# Getting the dangling-bond energy from the splitting plot

Yes, you can get the level's position in the gap, even though only a difference of levels is plotted. You need the slope of a line and the cation hybrid energy, $\delta=0.08$ hartree.

The model is an independent-electron chain with a bare cation at each end. Each atom has two hybrids, at $+\delta$ on cations and $-\delta$ on anions, coupled on the atom by $-w$ and across each bond by $-0.15$ hartree. These are round parameters, not a specific material.

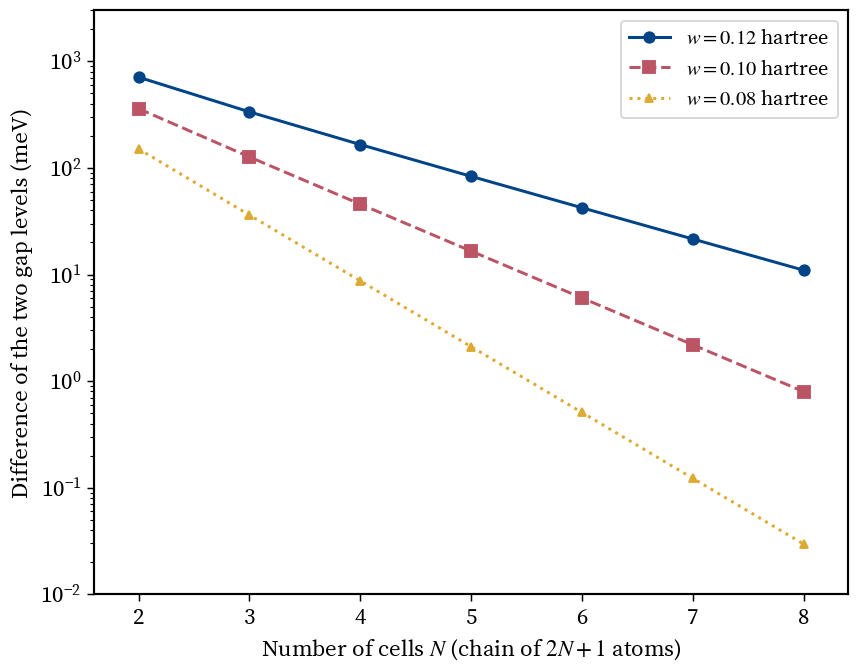

## From slope to energy

The two end states mix through their tails, so for long chains the splitting shrinks per cell by the *amplitude* factor $\lambda$, not by the density factor $\lambda^2$.

In an isolated end state, the anion hybrids facing away from that end carry no amplitude. The remaining amplitude equations then give, with $E$ measured from midgap,

$$
\lambda=\frac{\delta-E}{\delta+E}
\quad\Rightarrow\quad
E=\delta\,\frac{1-\lambda}{1+\lambda}.
$$

Both $w$ and the bond coupling have dropped out; they act only through the slope.

## Worked on the dashed line

Start at $N=4$, where the splitting is about 46 meV, since the shortest chains deviate slightly from a pure exponential. Read the square at $N=8$, divide it by 46 meV and take the fourth root. You should get $\lambda\approx0.36$, hence

$$
E\approx0.08\times\frac{0.64}{1.36}\approx0.038\ \text{hartree},
$$

or about 1.0 eV above midgap. The band edge is at $\sqrt{0.08^2+0.15^2}-0.10=0.07$ hartree, so the level sits a little over halfway up to it. The fourth root is forgiving: a 10% error in the ratio moves $E$ by only about 2%.

For a quick check, find the line that drops by roughly a factor of two per cell. Its level must lie near $\delta/3$. The steeper the line, the higher the level above midgap.

The sign comes from the termination: anion ends would give the same splittings, with the level at $-E$.